\section*{The least-squares STO-$n$G fit as overlap maximisation}

\subsection*{Problem}

An STO-$n$G function is a normalised linear combination of $n$ Gaussians, fitted by least squares to a Slater-type orbital (STO) on the same centre. Take a 1s orbital as the target.
\begin{enumerate}
\item[(a)] Show that the fit maximises the overlap with the target.
\item[(b)] Evaluate the overlap integrals that enter the fit.
\item[(c)] Find the best coefficients at fixed exponents.
\item[(d)] Find how the fit depends on the Slater exponent.
\item[(e)] Derive the conditions that determine the Gaussian exponents.
\item[(f)] Solve the case $n=1$ and prove that its solution is unique.
\item[(g)] Construct the fits with $n=1,2,3$ for a model Li 1s core function.
\end{enumerate}

\subsection*{Premises and conventions}

\textbf{P1.} Lengths are measured in bohr, so that the distance $r$ from the centre and the exponents are pure numbers. In dimensional form a Slater exponent carries the unit bohr$^{-1}$ and a Gaussian exponent the unit bohr$^{-2}$. The functions are real and spherically symmetric, with scalar product and norm
\begin{equation}\label{eq:product}
\langle f|g\rangle=4\pi\int_0^\infty f(r)\,g(r)\,r^2\,dr,\qquad \|f\|^2=\langle f|f\rangle .
\end{equation}

\textbf{P2.} The target is the 1s Slater function with a fixed exponent $\zeta>0$,
\begin{equation}\label{eq:sto}
\phi(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}e^{-\zeta r}.
\end{equation}

\textbf{P3.} The primitives are $n$ Gaussians on the same centre, with positive and pairwise distinct exponents $\alpha_i$,
\begin{equation}\label{eq:gto}
g_i(r)=\left(\frac{2\alpha_i}{\pi}\right)^{3/4}e^{-\alpha_i r^2},\qquad i=1,\dots,n .
\end{equation}

\textbf{P4.} The fitting function is a normalised contraction, whose real coefficients $d_i$ multiply the primitives including their prefactors:
\begin{equation}\label{eq:chi}
\chi=\sum_{i=1}^n d_i\,g_i,\qquad \|\chi\|^2=1 .
\end{equation}

\textbf{P5.} The quantity to be minimised is the squared deviation, integrated over all space with unit weight,
\begin{equation}\label{eq:D}
D=\|\phi-\chi\|^2 .
\end{equation}

Two standard integrals are used, both for $\mu>0$:
\begin{equation}\label{eq:standard}
\int_0^\infty r^2e^{-\mu r}\,dr=\frac{2}{\mu^3},\qquad
\int_0^\infty r^2e^{-\mu r^2}\,dr=\frac{\sqrt{\pi}}{4\mu^{3/2}} .
\end{equation}
With $\mu=2\zeta$ in the first and $\mu=2\alpha_i$ in the second, they show that the target and the primitives are normalised:
\begin{equation}\label{eq:norms}
\|\phi\|^2=4\pi\,\frac{\zeta^3}{\pi}\,\frac{2}{(2\zeta)^3}=1,\qquad
\|g_i\|^2=\left(\frac{2\alpha_i}{\pi}\right)^{3/2}\left(\frac{\pi}{2\alpha_i}\right)^{3/2}=1 .
\end{equation}

\subsection*{(a) Squared deviation and overlap}

Define the overlap $S=\langle\phi|\chi\rangle$. The scalar product \eqref{eq:product} is bilinear and symmetric, so the square in \eqref{eq:D} expands as
\begin{equation}\label{eq:expand}
D=\langle\phi|\phi\rangle-2\langle\phi|\chi\rangle+\langle\chi|\chi\rangle .
\end{equation}
The first term equals 1 by \eqref{eq:norms}, and the last equals 1 by P4. Hence
\begin{equation}\label{eq:DS}
\boxed{D=2(1-S)} .
\end{equation}
This identity holds for every admissible set of coefficients and exponents, and its right side is a strictly decreasing function of $S$. The parameters that minimise $D$ are therefore those that maximise $S$.

Because $D\ge0$, we have $S\le1$. The function $-\chi$ is also admissible and has the deviation $2(1+S)$, which gives $S\ge-1$. Of the two functions $\pm\chi$ the fit selects the one with positive overlap, so it fixes the overall sign of the coefficients as well.

\subsection*{(b) The overlap integrals}

Introduce the Gaussian overlap matrix $\mathbf G$ and the column $\mathbf b$ of STO--Gaussian overlaps,
\begin{equation}\label{eq:defs}
G_{ij}=\langle g_i|g_j\rangle,\qquad b_i=\langle g_i|\phi\rangle .
\end{equation}
Inserting the expansion \eqref{eq:chi} into the overlap and the norm gives
\begin{equation}\label{eq:matrixform}
S=\mathbf b^{\mathsf T}\mathbf d,\qquad \mathbf d^{\mathsf T}\mathbf G\,\mathbf d=1 .
\end{equation}
The fit is thus determined by $\mathbf G$ and $\mathbf b$.

\paragraph{Gaussian with Gaussian.}
The product of two primitives is a Gaussian with exponent $\alpha_i+\alpha_j$. The second integral of \eqref{eq:standard} then yields
\begin{equation}\label{eq:G}
G_{ij}=\left(\frac{4\alpha_i\alpha_j}{\pi^2}\right)^{3/4}\left(\frac{\pi}{\alpha_i+\alpha_j}\right)^{3/2}
=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{\alpha_i+\alpha_j}\right)^{3/2}.
\end{equation}

The matrix $\mathbf G$ is symmetric, and for any real column $\mathbf v$
\begin{equation}\label{eq:posdef}
\mathbf v^{\mathsf T}\mathbf G\,\mathbf v=\Big\|\sum_i v_i\,g_i\Big\|^2\ge0 .
\end{equation}
Suppose that this form vanishes for some $\mathbf v\neq\mathbf 0$. The continuous function $\sum_i v_ig_i$ is then zero at every $r$. Among the terms with $v_i\ne0$, let $\alpha_l$ be the smallest exponent; by P3 it belongs to a single term. Multiply the sum by $e^{\alpha_l r^2}$ and let $r\to\infty$. The other terms decay and leave $v_l(2\alpha_l/\pi)^{3/4}=0$, a contradiction. Hence $\mathbf G$ is positive definite, and its inverse exists and is positive definite too.

\paragraph{Slater function with Gaussian.}
From \eqref{eq:sto} and \eqref{eq:gto}, the overlap with a primitive of exponent $\alpha$ is
\begin{equation}\label{eq:bint}
b=4\pi\left(\frac{\zeta^3}{\pi}\right)^{1/2}\left(\frac{2\alpha}{\pi}\right)^{3/4}\int_0^\infty r^2e^{-\alpha r^2-\zeta r}\,dr .
\end{equation}
Substitute $t=\sqrt\alpha\,r$ and define
\begin{equation}\label{eq:Jdef}
x=\frac{\zeta}{2\sqrt\alpha},\qquad J_k(x)=\int_0^\infty t^k e^{-t^2-2xt}\,dt,\qquad k=0,1,2,\dots
\end{equation}
The radial integral becomes $\alpha^{-3/2}J_2(x)$. The exponents then occur in the combination $\zeta^{3/2}\alpha^{-3/4}=(2x)^{3/2}$, and the remaining constants give $4\cdot2^{3/4}\pi^{-1/4}$. Therefore
\begin{equation}\label{eq:b}
b=C\,x^{3/2}J_2(x),\qquad C=2^{17/4}\pi^{-1/4}.
\end{equation}
The integrand of \eqref{eq:bint} is positive for $r>0$, so every $b_i$ is positive.

To find $J_0$, complete the square, $t^2+2xt=(t+x)^2-x^2$, and put $s=t+x$. By the definition of the complementary error function,
\begin{equation}\label{eq:J0}
J_0=e^{x^2}\int_x^\infty e^{-s^2}\,ds=\frac{\sqrt\pi}{2}\,e^{x^2}\operatorname{erfc}x .
\end{equation}
For the higher integrals, integrate the derivative of $t^ke^{-t^2-2xt}$ with respect to $t$ from zero to infinity. The boundary terms give $-1$ for $k=0$ and zero for $k\ge1$, so that
\begin{equation}\label{eq:rec}
-2J_1-2xJ_0=-1,\qquad kJ_{k-1}-2J_{k+1}-2xJ_k=0\quad(k\ge1).
\end{equation}
Solving these relations in turn gives
\begin{equation}\label{eq:J123}
\begin{aligned}
J_1&=\tfrac12-xJ_0,\\
J_2&=\tfrac12J_0-xJ_1=\left(\tfrac12+x^2\right)J_0-\tfrac12x,\\
J_3&=J_1-xJ_2=\tfrac12\left(1+x^2\right)-\left(\tfrac32x+x^3\right)J_0 .
\end{aligned}
\end{equation}
For $x\ge0$ the integrands and their derivatives with respect to $x$ are bounded by a power of $t$ times $e^{-t^2}$. Differentiation under the integral sign in \eqref{eq:Jdef} is therefore allowed and gives
\begin{equation}\label{eq:dJ}
\frac{dJ_k}{dx}=-2J_{k+1}.
\end{equation}

\subsection*{(c) Best coefficients at fixed exponents}

\paragraph{Stationary points.}
By \eqref{eq:matrixform}, a linear function of $\mathbf d$ is to be maximised under one quadratic constraint. The gradient $2\mathbf G\mathbf d$ of the constraint does not vanish for a normalised contraction, so the method of Lagrange multipliers applies. Form
\begin{equation}\label{eq:lagrange}
L=\mathbf b^{\mathsf T}\mathbf d-\frac{\lambda}{2}\left(\mathbf d^{\mathsf T}\mathbf G\,\mathbf d-1\right).
\end{equation}
Since $\mathbf G$ is symmetric, the conditions $\partial L/\partial d_i=0$ read $\mathbf b=\lambda\mathbf G\mathbf d$. The multiplier cannot be zero, because $\mathbf b\ne\mathbf 0$. Define
\begin{equation}\label{eq:cQ}
\mathbf c=\mathbf G^{-1}\mathbf b,\qquad Q=\mathbf b^{\mathsf T}\mathbf G^{-1}\mathbf b=\mathbf b^{\mathsf T}\mathbf c=\mathbf c^{\mathsf T}\mathbf G\,\mathbf c ,
\end{equation}
where $Q>0$ because $\mathbf G^{-1}$ is positive definite. Then $\mathbf d=\mathbf c/\lambda$, the constraint becomes $Q/\lambda^2=1$, and the overlap is $S=Q/\lambda=\lambda$. There are two stationary points, with $\lambda=\pm\sqrt Q$. The one with positive overlap is
\begin{equation}\label{eq:best}
\boxed{\mathbf d_*=\frac{\mathbf G^{-1}\mathbf b}{\sqrt{\mathbf b^{\mathsf T}\mathbf G^{-1}\mathbf b}},\qquad S_*=\sqrt{\mathbf b^{\mathsf T}\mathbf G^{-1}\mathbf b}} .
\end{equation}

\paragraph{Proof of the maximum.}
Let $\mathbf d$ be any other normalised set of coefficients, with overlap $S$. Since $\mathbf G\mathbf d_*=\mathbf b/S_*$, the cross term $\mathbf d^{\mathsf T}\mathbf G\mathbf d_*$ equals $S/S_*$. Expanding the quadratic form of the difference gives $(\mathbf d-\mathbf d_*)^{\mathsf T}\mathbf G(\mathbf d-\mathbf d_*)=2-2S/S_*$, that is,
\begin{equation}\label{eq:global}
S=S_*\left[1-\tfrac12(\mathbf d-\mathbf d_*)^{\mathsf T}\mathbf G\,(\mathbf d-\mathbf d_*)\right].
\end{equation}
The quadratic form is positive for $\mathbf d\ne\mathbf d_*$. Thus \eqref{eq:best} is the unique global maximum at the given exponents, and the least deviation is $D_*=2(1-S_*)$.

For $n=2$, inversion of the matrix with unit diagonal and off-diagonal element $G_{12}$ gives
\begin{equation}\label{eq:two}
c_1=\frac{b_1-G_{12}b_2}{1-G_{12}^2},\qquad c_2=\frac{b_2-G_{12}b_1}{1-G_{12}^2},\qquad
Q=\frac{b_1^2+b_2^2-2G_{12}b_1b_2}{1-G_{12}^2}.
\end{equation}

\paragraph{Relation to the fit without normalisation.}
For unrestricted coefficients $\mathbf v$, expand the squared deviation and complete the square with $\mathbf b=\mathbf G\mathbf c$:
\begin{equation}\label{eq:E}
\begin{aligned}
E&=\Big\|\phi-\sum_i v_i\,g_i\Big\|^2=1-2\,\mathbf b^{\mathsf T}\mathbf v+\mathbf v^{\mathsf T}\mathbf G\,\mathbf v\\
&=1-Q+(\mathbf v-\mathbf c)^{\mathsf T}\mathbf G\,(\mathbf v-\mathbf c).
\end{aligned}
\end{equation}
The minimum lies at $\mathbf v=\mathbf c$ and equals $1-Q$. Write $p=\sum_i c_ig_i$ for the minimising function and $\eta=\phi-p$ for its residual. Then
\begin{equation}\label{eq:orth}
\langle g_k|\eta\rangle=b_k-\sum_jG_{kj}c_j=0,\qquad \|\eta\|^2=1-Q .
\end{equation}
Thus $p$ is the orthogonal projection of $\phi$ on the span of the primitives, and the best normalised contraction is $p/S_*$. The two minimum deviations, $2(1-\sqrt Q)$ and $1-Q$, both decrease strictly with $Q$. Fitting under the constraint and normalising after an unconstrained fit therefore lead to the same exponents and the same final function.

\paragraph{Bounds on the overlap.}
If $Q$ were 1, the continuous function $\eta$ would vanish at every $r$. But each Gaussian has zero radial slope at the centre, whereas the Slater function has the slope $-\zeta\phi(0)\ne0$ there. Hence $0<S_*<1$ for every finite $n$. Adding a primitive cannot lower $S_*$, because the previous contraction remains admissible with a zero coefficient for the new function.

\subsection*{(d) Dependence on the Slater exponent}

Introduce reduced exponents $a_i=\alpha_i/\zeta^2$. In \eqref{eq:G} the factor $\zeta^2$ cancels between numerator and denominator, and in \eqref{eq:Jdef} it cancels in $x$:
\begin{equation}\label{eq:reduced}
G_{ij}=\left(\frac{2\sqrt{a_ia_j}}{a_i+a_j}\right)^{3/2},\qquad b_i=C\,x_i^{3/2}J_2(x_i),\qquad x_i=\frac{1}{2\sqrt{a_i}} .
\end{equation}
At fixed $a_i$, the quantities $\mathbf G$, $\mathbf b$, $\mathbf d_*$ and $S_*$ are therefore independent of $\zeta$. A set of reduced exponents that maximises $Q$ for one Slater exponent maximises it for every other, and the optimised parameters obey
\begin{equation}\label{eq:scaling}
\boxed{\alpha_i(\zeta)=\zeta^2\alpha_i(1),\qquad d_i(\zeta)=d_i(1),\qquad S_*(\zeta)=S_*(1)} .
\end{equation}
It suffices to carry out the fit for $\zeta=1$, where $\alpha_i=a_i$.

\subsection*{(e) Conditions on the exponents}

With the coefficients eliminated by \eqref{eq:best}, it remains to maximise $Q$ over the exponents. Use the variables $y_k=\ln a_k$, for which $\partial/\partial y_k=a_k\,\partial/\partial a_k$.

\paragraph{Derivatives of the integrals.}
From \eqref{eq:reduced}, $dx_k/dy_k=-x_k/2$. The product rule and \eqref{eq:dJ} then give
\begin{equation}\label{eq:bprime}
\begin{aligned}
b_k'\equiv\frac{db_k}{dy_k}&=-\frac{x_k}{2}\,C\left[\tfrac32x_k^{1/2}J_2(x_k)-2x_k^{3/2}J_3(x_k)\right]\\
&=C\,x_k^{3/2}\left[x_kJ_3(x_k)-\tfrac34J_2(x_k)\right].
\end{aligned}
\end{equation}
For $j\neq k$, the logarithmic derivative of $G_{kj}$ with respect to $y_k$ is $\tfrac34-\tfrac32a_k/(a_k+a_j)$. Hence
\begin{equation}\label{eq:H}
H_{kj}\equiv\Big\langle\frac{\partial g_k}{\partial y_k}\Big|g_j\Big\rangle=\frac34\,\frac{a_j-a_k}{a_j+a_k}\,G_{kj}.
\end{equation}
The formula also covers $j=k$: a primitive stays normalised when its exponent changes, so $H_{kk}=0$.

\paragraph{Gradient of $Q$.}
In the first line of \eqref{eq:E}, the variable $y_k$ enters through $b_k$ and through row $k$ and column $k$ of $\mathbf G$. The row and the column contribute equally. Define the $2n$ functions
\begin{equation}\label{eq:f}
f_k=b_k-\sum_jG_{kj}v_j,\qquad f_{n+k}=b_k'-\sum_jH_{kj}v_j,\qquad k=1,\dots,n .
\end{equation}
The partial derivatives of $E$, with coefficients and exponents treated as independent, are then
\begin{equation}\label{eq:gradE}
\frac{\partial E}{\partial v_k}=-2f_k,\qquad \frac{\partial E}{\partial y_k}=-2v_k\,f_{n+k}.
\end{equation}
By \eqref{eq:E}, $1-Q$ is the value of $E$ at $\mathbf v=\mathbf c$, and $\mathbf c$ is a smooth function of the exponents because $\mathbf G$ is invertible. In the chain rule, the terms containing $\partial c_j/\partial y_k$ are multiplied by $\partial E/\partial v_j$, which vanishes at $\mathbf v=\mathbf c$. What remains is
\begin{equation}\label{eq:gradQ}
\frac{\partial Q}{\partial y_k}=2c_k\Big(b_k'-\sum_jH_{kj}c_j\Big).
\end{equation}
The exponents allowed by P3 form an open set, so this gradient vanishes at a maximum. At a maximum in which every primitive takes part, meaning that each $c_k\ne0$, the parameters therefore satisfy
\begin{equation}\label{eq:conditions}
\boxed{\mathbf G\,\mathbf c=\mathbf b,\qquad \mathbf H\,\mathbf c=\mathbf b'} .
\end{equation}

By the definitions of $b_k'$ and $H_{kj}$, the second set of equations states that $\langle\partial g_k/\partial y_k|\eta\rangle=0$. Differentiation of \eqref{eq:gto} gives $\partial g_k/\partial y_k=(\tfrac34-\alpha_kr^2)g_k$. Together with \eqref{eq:orth}, the conditions thus take the form
\begin{equation}\label{eq:orth2}
\langle g_k|\eta\rangle=0,\qquad \langle r^2g_k|\eta\rangle=0 .
\end{equation}
Optimising a coefficient makes the residual orthogonal to its primitive; optimising the exponent makes it orthogonal to $r^2$ times that primitive as well.

\paragraph{Solution and test for a maximum.}
Collect the unknowns in $\mathbf z=(v_1,\dots,v_n,a_1,\dots,a_n)^{\mathsf T}$. The conditions \eqref{eq:conditions} are $\mathbf f(\mathbf z)=\mathbf 0$, and linearising $\mathbf f$ about a trial point gives the Newton step
\begin{equation}\label{eq:newton}
\mathbf z\;\longrightarrow\;\mathbf z-\mathbf K^{-1}\mathbf f,\qquad K_{\mu\nu}=\frac{\partial f_\mu}{\partial z_\nu}.
\end{equation}
At a solution, differentiate \eqref{eq:gradE} once more, using $\partial E/\partial a_k=a_k^{-1}\partial E/\partial y_k$. The terms proportional to $\mathbf f$ drop out, and the Hessian of $E$ with respect to $\mathbf z$ is
\begin{equation}\label{eq:hessian}
\mathbf W=-2\operatorname{diag}\left(1,\dots,1,\frac{c_1}{a_1},\dots,\frac{c_n}{a_n}\right)\mathbf K .
\end{equation}
If $\mathbf W$ is positive definite, $E$ has a strict local minimum there. Since $\mathbf c$ varies continuously with the exponents, $1-Q$ then has a strict local minimum, and $S_*$ a strict local maximum.

\subsection*{(f) The single Gaussian}

For $n=1$ we have $G_{11}=1$ and $H_{11}=0$, so that $d_1=1$ and $S_*=b$. The condition on the exponent reduces to $b'=0$, which by \eqref{eq:bprime} is $3J_2=4xJ_3$. Inserting \eqref{eq:J123} gives
\begin{equation}\label{eq:insert}
\left(\tfrac32+3x^2\right)J_0-\tfrac32x=2x+2x^3-\left(6x^2+4x^4\right)J_0 .
\end{equation}
Collect the terms in $J_0$, multiply by 2 and use \eqref{eq:J0}:
\begin{equation}\label{eq:trans}
\left(3+18x^2+8x^4\right)\frac{\sqrt\pi}{2}\,e^{x^2}\operatorname{erfc}x=7x+4x^3 .
\end{equation}

\paragraph{Uniqueness.}
Substitute $u=2xt$ in \eqref{eq:Jdef}, and recall that $a=1/(4x^2)$. Each $J_k$ becomes $(2x)^{-k-1}\int_0^\infty u^ke^{-u-au^2}du$, so that
\begin{equation}\label{eq:mean}
m(a)\equiv\frac{2xJ_3}{J_2}=\int_0^\infty u\,w(u)\,du,\qquad
w(u)=\frac{u^2e^{-u-au^2}}{\int_0^\infty s^2e^{-s-as^2}\,ds}.
\end{equation}
Thus $m$ is the mean of $u$ under a positive normalised weight. Dividing \eqref{eq:bprime} by \eqref{eq:b} gives
\begin{equation}\label{eq:slope}
\frac{d\ln b}{d\ln a}=\frac12\left[m(a)-\frac32\right].
\end{equation}
Denote averages under $w$ by a bar. Differentiation with respect to $a$ brings down a factor $-u^2$ in the numerator and in the denominator of $m$, and the quotient rule yields
\begin{equation}\label{eq:monotone}
\frac{dm}{da}=-\left(\overline{u^3}-\overline{u}\;\overline{u^2}\right)
=-\frac12\int_0^\infty\!\!\int_0^\infty(u-s)^2(u+s)\,w(u)\,w(s)\,du\,ds<0 .
\end{equation}
The second equality follows on expanding $(u-s)^2(u+s)=u^3+s^3-u^2s-us^2$ and averaging term by term.

As $a\to0$, the weight tends to $\tfrac12u^2e^{-u}$ and $m\to3$. As $a\to\infty$, $x$ tends to zero while $J_3/J_2$ tends to the finite value $2/\sqrt\pi$, so $m\to0$. The continuous, strictly decreasing function $m$ therefore passes through $\tfrac32$ once. By \eqref{eq:slope}, $b$ rises before this point and falls after it. Equation \eqref{eq:trans} thus has a single positive root, and that root is the global maximum of the overlap.

Numerical solution gives $x=0.96056$. From $a=1/(4x^2)$ and \eqref{eq:b}, the STO-1G fit for $\zeta=1$ is
\begin{equation}\label{eq:sto1g}
\boxed{\alpha=0.27095,\qquad S_*=0.97840} ,
\end{equation}
and \eqref{eq:DS} gives the squared deviation $D_*=0.04319$.

\subsection*{(g) Numerical illustration: the Li 1s core function}

Model the lithium 1s core orbital by the single Slater function \eqref{eq:sto} with the assumed exponent $\zeta=2.7$ bohr$^{-1}$. The following results belong to this model function and rest on P1--P5. By \eqref{eq:scaling}, each reduced exponent is to be multiplied by $\zeta^2=7.29$ bohr$^{-2}$.

For $n=1$, the result \eqref{eq:sto1g} gives $\alpha=1.9752$ bohr$^{-2}$ with unchanged overlap. For $n=2$ and $n=3$, apply the iteration \eqref{eq:newton}. As starting exponents take the reduced STO-1G exponent multiplied by 0.56 and 3.1 for $n=2$, and by 0.4, 1.5 and 8.2 for $n=3$. As starting coefficients take $\mathbf G^{-1}\mathbf b$ at those exponents. Four steps converge the unknowns beyond the digits printed below. In both cases the lowest eigenvalue of the Hessian \eqref{eq:hessian} is positive, so both solutions are local maxima of the overlap with respect to the exponents.

For $n=3$ the reduced exponents are $a_1=0.10982$, $a_2=0.40577$ and $a_3=2.22766$. With these, \eqref{eq:reduced} gives
\begin{equation}\label{eq:numG}
\mathbf G=\begin{pmatrix}
1 & 0.740977 & 0.275305\\
0.740977 & 1 & 0.613564\\
0.275305 & 0.613564 & 1
\end{pmatrix},\qquad
\mathbf b=\begin{pmatrix} 0.883642\\ 0.959324\\ 0.605097\end{pmatrix}.
\end{equation}
Solving $\mathbf G\mathbf c=\mathbf b$ and forming the scalar product with $\mathbf b$ yields
\begin{equation}\label{eq:numc}
\mathbf c=\begin{pmatrix} 0.44456\\ 0.53524\\ 0.15430\end{pmatrix},\qquad
Q=0.999669,\qquad S_*=\sqrt Q=0.999835.
\end{equation}
The contraction coefficients are $d_i=c_i/S_*$. The same steps with \eqref{eq:two} give the fit for $n=2$. The parameters of the three fits are:

\begin{center}
\begin{tabular}{ccrrr}
\hline
$n$ & $i$ & $a_i$ & $\alpha_i$ (bohr$^{-2}$) & $d_i$\\
\hline
1 & 1 & 0.27095 & 1.9752 & 1\\
\hline
2 & 1 & 0.15162 & 1.1053 & 0.67891\\
  & 2 & 0.85182 & 6.2098 & 0.43013\\
\hline
3 & 1 & 0.10982 & 0.8006 & 0.44463\\
  & 2 & 0.40577 & 2.9581 & 0.53533\\
  & 3 & 2.22766 & 16.2396 & 0.15433\\
\hline
\end{tabular}
\end{center}

As a check of \eqref{eq:DS}, insert each contraction into the definition \eqref{eq:D} and evaluate the radial integral by quadrature with the lithium exponents:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $S_*$ & $2(1-S_*)$ & $\|\phi-\chi\|^2$ by quadrature\\
\hline
1 & 0.978404 & 0.043191 & 0.043191\\
2 & 0.998420 & 0.003161 & 0.003161\\
3 & 0.999835 & 0.000331 & 0.000331\\
\hline
\end{tabular}
\end{center}

The last two columns agree. For the model Li 1s function, the squared deviation falls by a factor of 13.7 from one Gaussian to two, and by a further factor of 9.6 from two to three.

The distance $r$ from the centre is varied in the figure, which compares the Slater function for $\zeta=2.7$ bohr$^{-1}$ with the three fits built from the tabulated parameters. The fits follow $\phi$ more closely as $n$ grows, but each has zero slope at the centre and stays below the cusp value $\phi(0)=2.50$ bohr$^{-3/2}$. This region adds little to $D$, because the scalar product \eqref{eq:product} weights it with $r^2$.

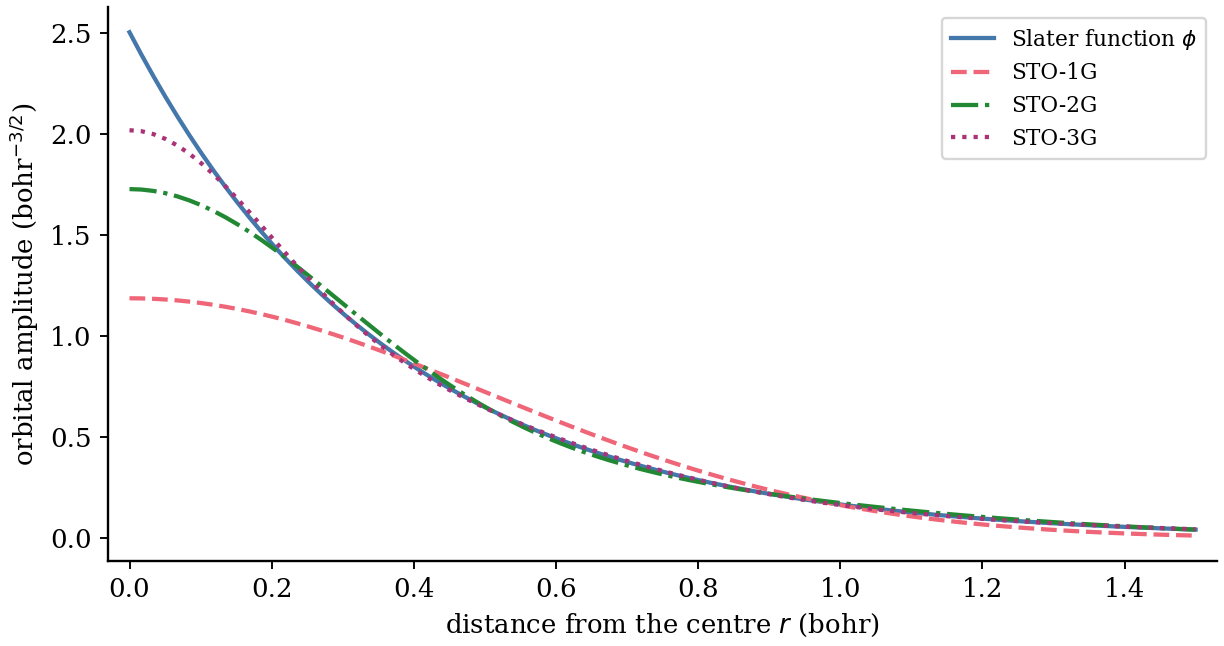

